# Hydrogen desorption from SiGe when H exchanges quickly between Si and Ge sites

Dear colleague,

On a SiGe surface with fast hydrogen exchange, the desorption constant per adsorbed H depends on coverage if H prefers one kind of site and the desorption constants of the two kinds differ, even though each of these constants is fixed. Crowding pushes hydrogen onto the less favoured sites. Below I derive this dependence, its limits and its crossovers.

## Premises and the governing numbers

A fraction $x$ of the surface sites is Ge and $1-x$ is Si. Each site holds at most one H, and adsorbed atoms do not interact. The occupations are $\theta_{Si}$ and $\theta_{Ge}$, and the total coverage is
$$\theta=(1-x)\theta_{Si}+x\theta_{Ge}.$$
Moving an H atom from a Si site to a Ge site costs the energy $\Delta E$, and the vibrational partition functions on the two sites are taken as equal. Fast exchange equalises the chemical potentials $\varepsilon_i+k_BT\ln[\theta_i/(1-\theta_i)]$, so
$$\frac{\theta_{Si}}{1-\theta_{Si}}=K\,\frac{\theta_{Ge}}{1-\theta_{Ge}},\qquad K=e^{\Delta E/k_BT}.$$

Desorption is taken as first order in each population. The constants $k_{Si}$ and $k_{Ge}$ count H atoms lost per unit time and per H atom on that kind of site; the flux of H$_2$ molecules is half the flux of atoms. With $\varphi=x\theta_{Ge}/\theta$, the share of adsorbed H that sits on Ge,
$$k_{eff}=(1-\varphi)k_{Si}+\varphi k_{Ge}.$$

The seven quantities $k_{eff},k_{Si},k_{Ge},\Delta E,k_BT,\theta,x$ contain two independent dimensions, time and energy. Five dimensionless groups remain, and with $r=k_{Ge}/k_{Si}$ they are related by
$$\frac{k_{eff}}{k_{Si}}=1+(r-1)\,\varphi(\theta,x,K).$$
The rate ratio enters linearly, and the rest of the problem is the function $\varphi$.

Inserting $\theta_{Si}=K\theta_{Ge}/[1+(K-1)\theta_{Ge}]$ into the total coverage gives a quadratic for $\theta_{Ge}$. Its root between 0 and 1 yields
$$\varphi=\frac{2x}{B+\sqrt{B^2+4x(K-1)\theta}},\qquad B=(1-x)K+x-(K-1)\theta .$$

The direction of the coverage effect follows from
$$\frac{x}{\varphi}=\frac{\theta}{\theta_{Ge}}=x+\frac{(1-x)K}{1+(K-1)\theta_{Ge}}.$$
For $K>1$ the right side falls as $\theta_{Ge}$ rises, and $\theta_{Ge}$ rises with $\theta$. Hence $\varphi$ grows with coverage, and so does the Ge channel $\varphi k_{Ge}$. The total $k_{eff}$ grows with it if $k_{Ge}>k_{Si}$.

Exchanging the labels Si and Ge replaces $x$ by $1-x$, $K$ by $1/K$ and $\varphi$ by $1-\varphi$. The regimes with $K<1$ therefore follow from those with $K>1$, which I treat from here on.

## Coverage: empty and crowded

Let $D=(1-x)K+x$. At low coverage, expanding the total coverage to second order gives $\theta=D\theta_{Ge}-(1-x)K(K-1)\theta_{Ge}^2$. Inverting this series,
$$\varphi=\frac{x}{D}\left[1+\frac{(1-x)K(K-1)}{D^2}\,\theta+\dots\right].$$
The leading term gives
$$k_{low}=\frac{(1-x)K\,k_{Si}+x\,k_{Ge}}{(1-x)K+x}.$$

Near saturation I count vacancies, $v=1-\theta$. They prefer Ge sites by the same factor $K$, so the vacancy fraction on Ge is $Kv/(1-x+xK)$ to first order. This gives
$$\varphi=x\left[1-\frac{(1-x)(K-1)}{1-x+xK}\,v+\dots\right],\qquad k_{sat}=(1-x)k_{Si}+x\,k_{Ge}.$$

From the empty to the full surface, the Ge channel per adsorbed H grows by the factor $D$, and
$$k_{sat}-k_{low}=\frac{x(1-x)(K-1)}{D}\,(k_{Ge}-k_{Si}).$$

A convenient marker between the two regimes is the coverage at which the Ge sites are half full. There $\theta_{Si}=K/(K+1)$, so
$$\theta_{1/2}=\frac{(1-x)K}{K+1}+\frac{x}{2}.$$

## Site preference: weak and strong

For $K$ near 1, first-order expansion of the exchange balance gives $\theta_{Ge}=\theta-(1-x)(K-1)\theta(1-\theta)$, hence
$$\varphi=x\left[1-(1-x)(1-\theta)(K-1)+\dots\right].$$
At $K=1$ the coverage dependence vanishes.

For $K\to\infty$ the Si sites fill first, and three cases arise:

- **Below $\theta=1-x$:** $\theta_{Si}\to\theta/(1-x)$, and the exchange balance leaves $\varphi\simeq x/[K(1-x-\theta)]$.
- **At $\theta=1-x$:** here $B=1$, so $\varphi=2x/[1+\sqrt{1+4x(1-x)(K-1)}]\simeq\sqrt{x/[(1-x)K]}$.
- **Above $\theta=1-x$:** the surplus sits on Ge. The few Si vacancies, $1-\theta_{Si}\simeq(1-\theta_{Ge})/(K\theta_{Ge})$, add the correction in
$$\varphi\simeq\frac1\theta\left[\theta-1+x+\frac{(1-x)(1-\theta)}{K(\theta-1+x)}\right].$$

The break at $\theta=1-x$ is rounded. The two terms under the square root in $\varphi$ become equal, to leading order in $1/K$, at a distance $2\sqrt{x(1-x)/K}$ from it. The window above the break has width $x$, the one below it $1-x$. For $x\le1/2$ the upper window is the narrower side, and equating its width to the rounding distance gives the crossover to a resolved break,
$$K_\times=\frac{4(1-x)}{x}.$$
With $\Delta E$ fixed, this corresponds to the temperature $T_\times=\Delta E/(k_B\ln K_\times)$; cooling below it makes $K$ larger than $K_\times$.

## Composition: dilute Ge and dilute Si

For small $x$ put $E=K(1-\theta)+\theta$. To lowest order the Si occupation is $\theta$ and the Ge occupation is $\theta/E$. The Ge sites hold less than their proportional part, which raises $\theta_{Si}$ by $x(\theta-\theta/E)$. Carrying this shift into $\theta_{Ge}$,
$$\varphi=\frac{x}{E}\left[1+\frac{xK(K-1)(1-\theta)}{E^2}+\dots\right].$$
With $m=(K-1)(1-\theta)$ the correction is $xKm/(1+m)^2$. For $K\ge2$ its largest value over coverage is $xK/4$, reached at $m=1$. The dilute expansion is thus controlled by $xK/4$, not by $x$ alone. For small $x$, the condition $xK/4=1$ coincides with $K=K_\times$.

At the other end, dilute Si sites have occupation $K\theta/[1+(K-1)\theta]$, and
$$\varphi=1-\frac{(1-x)K}{1+(K-1)\theta}+\dots .$$

## Rate ratio: which channel carries the flux

For small and large $r$ the rate can be written as
$$k_{eff}=k_{Si}(1-\varphi)\left[1+\frac{r\varphi}{1-\varphi}\right]=k_{Ge}\varphi\left[1+\frac{1-\varphi}{r\varphi}\right].$$
The first bracket tends to 1 for $r\to0$, the second for $r\to\infty$. The channels are equal at $r=(1-\varphi)/\varphi$. This threshold is $K(1-x)/x$ on the empty surface and $(1-x)/x$ at saturation. For $r$ between these values, the leading channel changes with coverage. Setting $r x\theta_{Ge}=(1-x)\theta_{Si}$ and using the exchange balance gives the coverage of equal channels,
$$\theta_*=\frac{(1+r)\,[K(1-x)-rx]}{r(K-1)}.$$
Below $\theta_*$ most of the desorbing H leaves from Si sites, above it from Ge sites.

## Exchange rate: what "fast" means

At low coverage, let $p=x/D$ be the equilibrium share on Ge and $w$ the rate at which exchange alone relaxes the distribution. H then hops from Si to Ge at the rate $pw$ and back at $(1-p)w$. With $\delta=k_{Ge}-k_{Si}>0$, the slower of the two decay constants of the coupled populations is
$$\lambda=\tfrac12\left[k_{Si}+k_{Ge}+w-\sqrt{w^2+2w\delta(1-2p)+\delta^2}\right].$$
Its two limits are
$$\lambda\simeq k_{low}-\frac{p(1-p)\delta^2}{w}\quad(w\gg\delta),\qquad \lambda\simeq k_{Si}+pw\quad(w\ll\delta).$$
Slow exchange starves the faster Ge channel. Since $k_{low}=k_{Si}+p\delta$, the slow-exchange line meets the fast-exchange plateau at $w=\delta$.

## Numbers for your surface

Take $x=$ 0.05 and 500 °C, that is $T=$ 773.15 K, with the surface composition set equal to $x$. I use a model with assumed values $\Delta E=$ 0.2 eV, $k_{Si}=$ 0.1 s$^{-1}$ and $k_{Ge}=$ 20 s$^{-1}$. The results below belong to this model. It has $K=$ 20.1 and $r=$ 200.

| Coverage $\theta$ | Share of H on Ge, $\varphi$ | $k_{eff}$ (s$^{-1}$) | Ge part of the desorption flux |
|---|---|---|---|
| → 0 | 0.00261 | 0.152 | 0.343 |
| 0.5 | 0.00518 | 0.203 | 0.510 |
| 0.9 | 0.0215 | 0.528 | 0.815 |
| 1 | 0.0500 | 1.09 | 0.913 |

The crossovers are as follows:

- **Coverage:** the Ge sites are half full at $\theta_{1/2}=$ 0.930. The first-order correction at saturation would equal the leading term at a vacancy fraction of 0.108, so the saturation formula requires $1-\theta$ well below that value.
- **Preference:** $K_\times=$ 76 lies above the model's $K$, so the break at $\theta=1-x$ is not resolved. The corresponding temperature is $T_\times=$ 536 K.
- **Composition:** the dilute-Ge correction is at most $xK/4=$ 0.252 of the leading term.
- **Channels:** the threshold in $r$ falls from 382 on the empty surface to 19 at saturation. The model's $r$ lies between them, and the channels are equal at $\theta_*=$ 0.479.
- **Exchange:** the low-coverage plateau begins around $w=\delta=$ 19.9 s$^{-1}$. To leading order, keeping the shift of $k_{low}$ to 1 percent requires $w=$ 678 s$^{-1}$.

These numbers translate into a test you can run. With the hydrogen supply off and exchange fast, $-d\ln\theta/dt=k_{eff}(\theta)$. In the model, the logarithmic slope starts at $k_{sat}$ on a full surface and falls to $k_{low}$ as it empties, a ratio of 7.21. If $K=1$, the same plot is a straight line for any $r$. Under these premises, curvature of the logarithmic decay therefore reveals a site preference together with unequal desorption constants.

How does the strength of the site preference shape the rise of $k_{eff}$ with coverage? The plot shows $k_{eff}(\theta)$ for four values of $\Delta E$, with $x=$ 0.05, 500 °C, $k_{Si}=$ 0.1 s$^{-1}$ and $k_{Ge}=$ 20 s$^{-1}$ held fixed. Without a preference the line is flat; the larger $\Delta E$ is, the lower the curve starts and the more its rise is concentrated near full coverage, where all curves meet at $k_{sat}$.

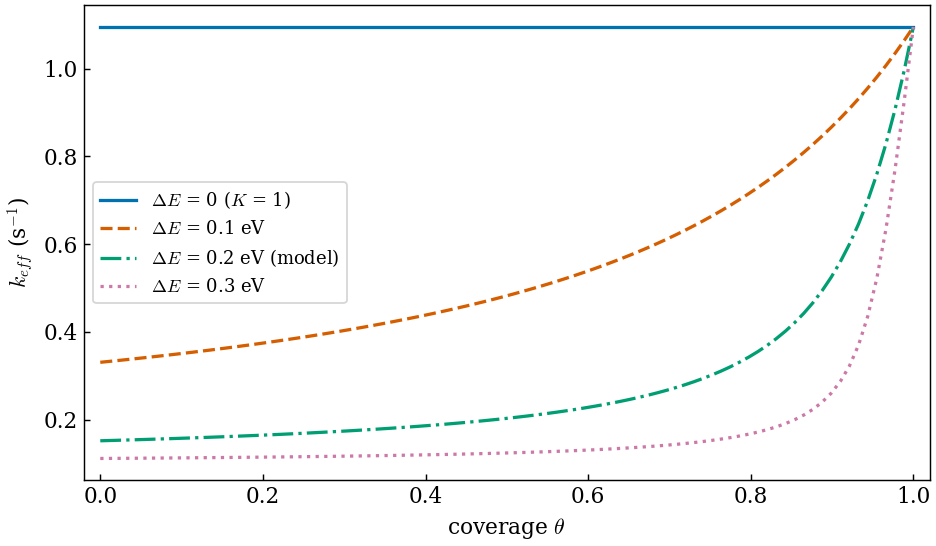

